## Question: Where does the Fisher–Widom line of triangle-well rods come from?

I am studying identical classical rods on a line, with the pair potential

$$v(x)=\begin{cases}\infty,&0\le x<\sigma,\\ -\varepsilon\,(a-x)/d,&\sigma\le x<a,\\ 0,&x\ge a.\end{cases}$$

Here $x$ is the distance between centres, $\varepsilon>0$, $d=a-\sigma$ and $\sigma<a\le2\sigma$. The Fisher–Widom line separates the states whose pair correlation decays monotonically at large distance from those in which it oscillates. I want to obtain it from the roots of $\Omega(s+\beta P)=\Omega(\beta P)$, where $P$ is the pressure, $\beta=1/k_BT$ and

$$\Omega(z)=\int_0^\infty e^{-zx-\beta v(x)}\,dx .$$

But this integral decreases strictly for real $z>0$, so I see no real root other than $s=0$. Where is the root that gives monotonic decay? Can the criterion be derived both by counting neighbours and through the Ornstein–Zernike relation, and what does each derivation assume?

## Answer

The missing root lies at $s<-\beta P$, where the integral diverges and $\Omega$ stands for its analytic continuation.

Write $p=\beta P>0$; in one dimension $P$ is a force, so $p$ is an inverse length. Let $\rho$ be the number density, $g(x)$ the pair distribution function and $h=g-1$. A prime on $\Omega$ or $\phi$ denotes a derivative, and

$$\phi(s)=\frac{\Omega(s+p)}{\Omega(p)} .$$

Both routes will give the equation of state and the Laplace transform of $g$,

$$\frac1\rho=-\frac{\Omega'(p)}{\Omega(p)},\qquad G(s)=\int_0^\infty e^{-sx}g(x)\,dx=\frac{\Omega(s+p)}{\rho\,[\Omega(p)-\Omega(s+p)]}.\tag{1}$$

Both will also show that the nonzero roots $s_j$ of

$$\Omega(s+p)=\Omega(p),\quad\text{that is,}\quad\phi(s)=1,\tag{2}$$

taken to be simple, govern the decay:

$$h(x)=\sum_{\operatorname{Re}s_j>-\gamma}A_je^{s_jx}+O(e^{-\gamma x}),\qquad A_j=-\frac{\Omega(p)}{\rho\,\Omega'(p+s_j)} .\tag{3}$$

Here $\gamma>0$ is any number for which no root has real part $-\gamma$.

### 1. The function Ω and the roots

This section uses the definition of $\Omega$ and no statistical mechanics. With $k=\beta\varepsilon/d$, the Boltzmann factor in the well is $e^{k(a-x)}$. Integrating over the well and over $x>a$ gives

$$\Omega(z)=e^{-za}\left[\frac1z+\frac{e^{(z+k)d}-1}{z+k}\right]=\frac{e^{\beta\varepsilon-z\sigma}}{z+k}+\frac{k\,e^{-za}}{z(z+k)} .\tag{4}$$

In terms of the Mayer function $f=e^{-\beta v}-1$, which is positive inside the well, the same function is

$$\Omega(z)=\frac{e^{-z\sigma}}{z}+\int_\sigma^a f(x)\,e^{-zx}\,dx .\tag{5}$$

The integral over a finite interval is an entire function of $z$. The continuation of $\Omega$ therefore has a single singularity, a simple pole at $z=0$, and $z=-k$ is a regular point. Four facts follow.

**(a) Every nonzero root has a negative real part.** For $\operatorname{Re}s\ge0$ the defining integral converges, and $\phi(s)$ is an average of $e^{-sx}$ with a positive, normalised weight. If $s\ne0$, either this exponential has modulus below one or its phase varies with $x$. In both cases $|\phi(s)|<1$.

**(b) Any half-plane bounded on the left holds finitely many roots.** For $\operatorname{Re}z\ge-Y$ with $Y>0$, Eq. (4) gives

$$|\Omega(z)|\le\frac{e^{\beta\varepsilon+Y\sigma}}{|z+k|}+\frac{k\,e^{Ya}}{|z|\,|z+k|} .\tag{6}$$

The right side tends to zero as $|z|\to\infty$. The roots in the half-plane thus lie in a bounded region, where a nonconstant meromorphic function takes a given value finitely often. Since $\Omega$ is real on the real axis, the nonreal roots form conjugate pairs. The pair with the largest real part is called the leading pair.

**(c) With the well there is exactly one nonzero real root.** For $z=s+p>0$ the monotonicity noted in the question leaves $s=0$ alone. For $z=-y<0$, Eq. (5) becomes

$$\Omega(-y)=e^{y\sigma}M(y),\qquad M(y)=-\frac1y+\int_0^d f(\sigma+u)\,e^{yu}\,du .$$

Both terms of $M$ increase with $y$, and $M$ runs from $-\infty$ at $y\to0^+$ to $+\infty$ at $y\to\infty$. Beyond the zero of $M$, the function $\Omega(-y)$ rises from $0$ to $\infty$ with positive slope. It therefore equals $\Omega(p)$ at a single point $y_0$, and the root is

$$s_0=-(p+y_0)<-p .$$

Because $\Omega'(-y_0)<0$, this root is simple and its amplitude $A_0$ in Eq. (3) is positive.

**(d) Pure hard rods have no such root.** For $\varepsilon=0$ we have $\Omega(z)=e^{-z\sigma}/z$. This is negative for every $z<0$ and cannot equal the positive number $\Omega(p)$.

Rods with the well and pure hard rods differ on the negative axis $z=-y$, as the plot of $\Omega(-y)$ shows for $\beta\varepsilon$ = 3 and an assumed range $a/\sigma$ = 1.5. With the well, the curve rises through zero and meets the level $\Omega(p)$, drawn for $p\sigma$ = 0.0514, at $y_0\sigma$ = 1.96, which gives the real root $s_0\sigma=-$2.01. The hard-rod curve stays negative and reaches no positive level.

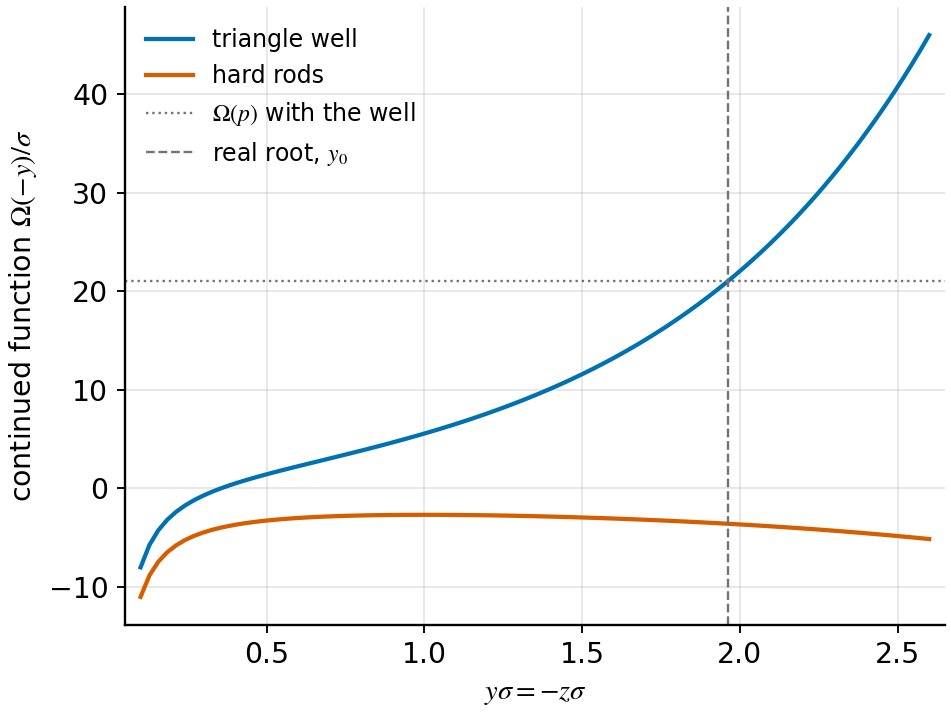

### 2. First route: independent gaps at constant pressure

**The gap distribution.** The hard cores keep the rods in order. Second neighbours are at least $2\sigma$ apart, and $a\le2\sigma$, so they do not interact. The potential energy is then a sum over the distances $u_i=x_i-x_{i-1}$ between successive centres, which I call gaps.

Fix rod $0$ at the origin and push on rod $N$ with the constant force $P$. The length of the system is $\sum_iu_i$, so the configurational integral of the isobaric ensemble factorises:

$$\int_0^\infty du_1\cdots\int_0^\infty du_N\,\prod_{i=1}^Ne^{-\beta v(u_i)-pu_i}=\Omega(p)^N .$$

The gaps are therefore independent random variables with the common probability density

$$w(u)=\frac{e^{-\beta v(u)-pu}}{\Omega(p)},\qquad\int_0^\infty e^{-su}w(u)\,du=\phi(s).$$

The mean gap is the length per rod, $1/\rho=-\phi'(0)=-\Omega'(p)/\Omega(p)$. This is the equation of state in Eq. (1).

**Counting neighbours.** The distance from a given rod to its $n$th neighbour on the right is a sum of $n$ independent gaps. Its probability density is the $n$-fold convolution

$$w_1=w,\qquad w_{n+1}(x)=\int_0^xw_n(x-u)\,w(u)\,du,$$

whose Laplace transform is $\phi(s)^n$ by the convolution theorem.

By definition, $\rho g(x)\,dx$ is the mean number of rods between $x$ and $x+dx$ from a given rod. Each such rod is the $n$th neighbour for one value of $n$. For $N\to\infty$ this gives

$$\rho\,g(x)=\sum_{n=1}^\infty w_n(x).$$

At fixed $x$ the sum is finite, since $w_n$ vanishes for $x<n\sigma$. For $\operatorname{Re}s>0$ the transformed series converges by fact (a):

$$\rho\,G(s)=\sum_{n=1}^\infty\phi(s)^n=\frac{\phi(s)}{1-\phi(s)} .\tag{7}$$

Multiplying numerator and denominator by $\Omega(p)$ gives Eq. (1).

**Inverting the transform.** The inversion integral is

$$g(x)=\frac1{2\pi i}\int e^{sx}G(s)\,ds,$$

taken upwards along a vertical line with $\operatorname{Re}s>0$. Move this line to $\operatorname{Re}s=-\gamma$. The horizontal pieces at large $|\operatorname{Im}s|$ vanish by Eq. (6). Three kinds of point can be crossed.

- At $s=0$ we have $\phi=1-s/\rho+O(s^2)$, so $G$ has a pole of residue $1$. It supplies the $1$ in $g=1+h$.
- At $s=-p$ the function $\phi$ has a pole, but $G$ tends to the finite value $-1/\rho$. Thus $h$ contains no term $e^{-px}$ from this point, although $w$ itself decays in that way.
- At a simple root $s_j$ of Eq. (2), the residue of $G$ is $-1/[\rho\,\phi'(s_j)]=A_j$.

On the shifted line, Eq. (4) shows that $G$ is a multiple of $e^{-s\sigma}/s$ plus a remainder of order $|s|^{-2}$. For $x>\sigma$ the first part contributes nothing, because its contour can be closed to the left without enclosing a pole. The remainder is absolutely integrable and contributes $O(e^{-\gamma x})$. This proves Eq. (3).

### 3. Second route: linear response and the Ornstein–Zernike relation

This route starts from an open system in an external field and finds the correlations from the response of the density.

**The density in a field.** Confine the centres to $0<x<D$ at chemical potential $\mu$ in an external potential $V(x)$. Define the local activity $\zeta(x)=\Lambda^{-1}e^{\beta[\mu-V(x)]}$, with $\Lambda$ the thermal wavelength, and write $B(u)=e^{-\beta v(u)}$. Ordering the coordinates cancels the factor $1/N!$. As $a\le2\sigma$, the grand partition function is

$$\Xi=1+\sum_{N\ge1}\int_{x_1<\dots<x_N}\zeta(x_1)B(x_2-x_1)\zeta(x_2)\cdots B(x_N-x_{N-1})\zeta(x_N)\,d^Nx .$$

Let $L(x)$ be the summed weight of all arrangements to the left of a rod at $x$, including their interaction with that rod. Define $R(x)$ likewise on the right. On each side there is either no rod or a nearest one at some point $t$, so

$$L(x)=1+\int_0^xB(x-t)\,\zeta(t)L(t)\,dt,\qquad R(x)=1+\int_x^DB(t-x)\,\zeta(t)R(t)\,dt .\tag{8}$$

Differentiating $\Xi$ with respect to $\zeta(x)$ cuts each chain of factors at $x$. Sorting the terms of $\Xi$ by the position of the last rod expresses it through $L$. The results are

$$\rho(x)=\zeta(x)\frac{\delta\ln\Xi}{\delta\zeta(x)}=\frac{\zeta(x)L(x)R(x)}{\Xi},\qquad\Xi=1+\int_0^D\zeta(t)L(t)\,dt .\tag{9}$$

**The uniform fluid.** For constant $\zeta$, define a number $p>0$ by $\zeta\,\Omega(p)=1$. It exists and is unique because $\Omega$ falls from $\infty$ to $0$ along the positive axis. The kernel $K(u)=\zeta B(u)e^{-pu}$ then has unit integral, Laplace transform $\phi(s)$ and first moment $m=-\Omega'(p)/\Omega(p)$.

By Eq. (8), the function $F(x)=e^{-px}L(x)$ satisfies

$$F(x)=e^{-px}+\int_0^xK(u)\,F(x-u)\,du .$$

The renewal theorem applies to a nonnegative, normalised kernel with finite first moment and a decreasing, integrable source. It states that $F$ tends to the integral of the source divided by $m$, here $1/(pm)$. Far from the ends, therefore,

$$L\simeq\frac{e^{px}}{pm},\qquad R\simeq\frac{e^{p(D-x)}}{pm},\qquad\Xi\simeq\frac{\zeta\,e^{pD}}{p^2m} .$$

The last relation gives $\beta P=\lim_{D\to\infty}D^{-1}\ln\Xi=p$, which identifies $p$. Inserting all three into Eq. (9) gives $\rho=1/m$, the equation of state in Eq. (1).

**A weak perturbation.** Replace $\zeta$ by $\zeta[1+\eta(x)]$, where $\eta$ vanishes outside a bounded region, and move both ends infinitely far from that region. To first order write $L\to L(1+\ell)$ and $R\to R(1+r)$. Since $L(x-u)/L(x)=R(x+u)/R(x)=e^{-pu}$ in the bulk, Eq. (8) becomes

$$\ell(x)=\int_0^\infty K(u)\,[\eta+\ell](x-u)\,du,\qquad r(x)=\int_0^\infty K(u)\,[\eta+r](x+u)\,du .\tag{10}$$

Here $\ell$ vanishes to the left of the perturbation and $r$ vanishes to its right. The change of $\ln\Xi$ is $\rho\int\eta\,dx$, so Eq. (9) gives

$$\frac{\delta\rho(x)}{\rho}=\eta(x)+\ell(x)+r(x)-\rho\int\eta(t)\,dt .\tag{11}$$

The grand canonical fluctuation–response relation expresses the same change through $h$:

$$\frac{\delta\rho(x)}{\rho}=\eta(x)+\rho\int h(|x-t|)\,\eta(t)\,dt .\tag{12}$$

Take $\eta$ to be a point perturbation at a new origin, and work per unit strength. For $x>0$ we have $r=0$, and comparison of Eqs. (11) and (12) gives $\ell(x)=\rho g(x)$. The Laplace transform of the first of Eqs. (10) then reads $\rho G=\phi\,(1+\rho G)$. Its solution is Eq. (1).

**The structure factor.** Use the convention $\hat h(q)=\int e^{-iqx}h(|x|)\,dx$ and $S=1+\rho\hat h$. Equation (12) becomes $\widehat{\delta\rho}=\rho S\hat\eta$. For real $q\ne0$, Eqs. (10) give

$$\hat\ell=\frac{\phi(iq)}{1-\phi(iq)}\,\hat\eta,\qquad\hat r=\frac{\phi(-iq)}{1-\phi(-iq)}\,\hat\eta .$$

These are boundary values from the side on which the argument of $\phi$ has positive real part. At $q=0$ each fraction thus carries a term $\pi\rho\,\delta(q)$, and the two together cancel the transform of the constant in Eq. (11). What remains is

$$S(q)=1+\frac{\phi(iq)}{1-\phi(iq)}+\frac{\phi(-iq)}{1-\phi(-iq)} .\tag{13}$$

The Ornstein–Zernike relation $\hat h=\hat c+\rho\hat c\hat h$ defines the direct correlation function $c$ and implies $1-\rho\hat c=1/S$. Hence

$$1-\rho\,\hat c(q)=\frac{[1-\phi(iq)]\,[1-\phi(-iq)]}{1-\phi(iq)\,\phi(-iq)} .\tag{14}$$

At $q=0$ the poles of the two fractions in Eq. (13) cancel. Expanding $\phi$ to second order gives $S(0)=m_2/m^2-1$, where $m_2$ is the second moment of $K$. Since $dm/dp=-(m_2-m^2)$, this is the compressibility relation $S(0)=(\partial\rho/\partial p)_T>0$.

For hard rods, $\phi(s)=p\,e^{-s\sigma}/(s+p)$, and Eq. (14) reduces to

$$1-\rho\hat c=1+\frac{2p\sin q\sigma}{q}+\frac{2p^2(1-\cos q\sigma)}{q^2} .$$

This corresponds to $\rho c(x)=-p\,[1+p(\sigma-|x|)]$ inside the core and $c=0$ outside.

**The decay.** For $x>\sigma$, shift the contour of

$$h(x)=\frac1{2\pi\rho}\int e^{iqx}\,[S(q)-1]\,dq$$

upwards to $\operatorname{Im}q=\gamma$. The poles crossed are the zeros of $1-\rho\hat c$. In the upper half-plane $|\phi(-iq)|<1$ by fact (a), so the last term of Eq. (13) is regular there. The poles are therefore the solutions of $\phi(iq)=1$, which is Eq. (2) with $s=iq$.

Each pole contributes $-e^{s_jx}/[\rho\,\phi'(s_j)]=A_je^{s_jx}$. On the shifted line, $S-1$ consists of multiples of $e^{\pm iq\sigma}/q$, which integrate to zero on closing upwards, and a remainder of order $|q|^{-2}$, which contributes $O(e^{-\gamma x})$. This proves Eq. (3) again. A real root $s$ is a zero of $1-\rho\hat c$ on the imaginary $q$ axis, and a complex pair is a pair of zeros placed symmetrically about that axis.

### 4. The Fisher–Widom line

Write the real root as $s_0=-\kappa_0$ and the leading pair as $-\kappa_1\pm iq_1$, with $A_1$ the amplitude for the upper sign. The two competing terms of Eq. (3) are

$$A_0\,e^{-\kappa_0x}\qquad\text{and}\qquad2|A_1|\,e^{-\kappa_1x}\cos(q_1x+\arg A_1).$$

If $\kappa_0<\kappa_1$, then $h$ ultimately approaches zero monotonically from above. If $\kappa_1<\kappa_0$, it keeps changing sign. The Fisher–Widom line is therefore

$$\boxed{\kappa_0=\kappa_1},$$

where the negative real root equals the real part of the leading pair. By fact (d), pure hard rods lack the first term at every pressure and have no such line.

On the line both roots have $\operatorname{Re}z=-y$, so the condition separates into

$$\Omega(-y+iq_1)=\Omega(-y),\qquad\Omega(p)=\Omega(-y),\qquad\kappa=p+y .\tag{15}$$

The first equation is complex and does not contain the pressure; it determines $y$ and $q_1$ at a given temperature. The second then has one positive solution $p$, provided $\Omega(-y)>0$. The density follows from Eq. (1), and $\kappa$ is the common decay rate.

For a model with an assumed range $a/\sigma$ = 1.5, Eqs. (4) and (15) give:

| $\beta\varepsilon$ | $\beta P\sigma$ | $\rho\sigma$ | $\kappa\sigma$ | $q_1\sigma$ | $A_0$ | $\operatorname{Re}A_1$ |
|---|---|---|---|---|---|---|
| 2 | 0.0213 | 0.0213 | 3.42 | 5.26 | 37.0 | 40.7 |
| 3 | 0.0514 | 0.0551 | 2.01 | 5.48 | 14.5 | 16.2 |
| 5 | 0.0786 | 0.141 | 0.692 | 5.75 | 5.42 | 6.55 |

Among these three states, the crossover density rises as the temperature falls.

A solution of Eq. (15) belongs to the line if its pair is the leading one. To check this, choose $Y$ with $(Y-y)\sigma$ = 0.1. In each row the bound (6) is below $\Omega(p)$ once $|\operatorname{Im}z|\,\sigma$ reaches 14. Take the rectangle with these upper and lower edges, its left edge at $\operatorname{Re}z=-Y$ and its right edge beyond $p$.

Around this rectangle, $1-\Omega(z)/\Omega(p)$ winds three times. One pole lies inside, so the argument principle gives four roots. They are $s=0$, the real root and the tabulated pair, and no other root decays as slowly.

To find which side is which, differentiate Eq. (2) with respect to $p$ at fixed temperature and use Eq. (1):

$$\frac{ds_j}{dp}=\frac{\Omega'(p)}{\Omega'(p+s_j)}-1=A_j-1,\qquad\frac{d(\kappa_0-\kappa_1)}{dp}=\operatorname{Re}A_1-A_0 .$$

The last difference is positive in all three rows. The decay is thus monotonic just below the tabulated pressures and oscillatory just above them. Since $(\partial\rho/\partial p)_T>0$, the same holds for the densities.

### 5. What each route assumes

**Both routes** take a single species of classical rods in equilibrium, with $T>0$ and $P>0$. Both need the energy to be a sum over adjacent pairs, which the hard core and $a\le2\sigma$ ensure. In the first route this premise factorises the isobaric integral. In the second it makes each term of $\Xi$ a chain and so closes Eq. (8).

**The first route** further assumes:

- The isobaric ensemble, with no external field other than the force on the last rod. This makes the gaps independent and identically distributed.
- The limit $N\to\infty$, so that the sum in Eq. (7) runs over all neighbours.
- The definition of $\rho g$ as the mean density seen from a rod.

It uses neither a chemical potential nor a direct correlation function.

**The second route** further assumes:

- The grand canonical ensemble, with a field that couples to the rod centres.
- The limit $D\to\infty$ with the perturbation far from both ends, where the renewal theorem fixes $L$ and $R$.
- The fluctuation–response relation (12), in which $h$ appears as a first functional derivative of the density.

It makes no assumption about the statistics of the gaps. It also needs no closure, since the Ornstein–Zernike relation serves to define $c$. The kernel $K$ turns out to equal $w$, and the agreement of the two routes shows that the two ensembles give the same bulk $g$.

**The step from Eq. (1) to the line** needs three more premises in either route. The finite range of $v$ provides the continuation (5) to $\operatorname{Re}z<0$. The roots kept in Eq. (3) are taken to be simple, which fact (c) proves for the real one. Finally, the well is attractive, so that $f>0$ there and $\Omega(-y)$ climbs to $\Omega(p)$, producing the real root that competes with the leading pair.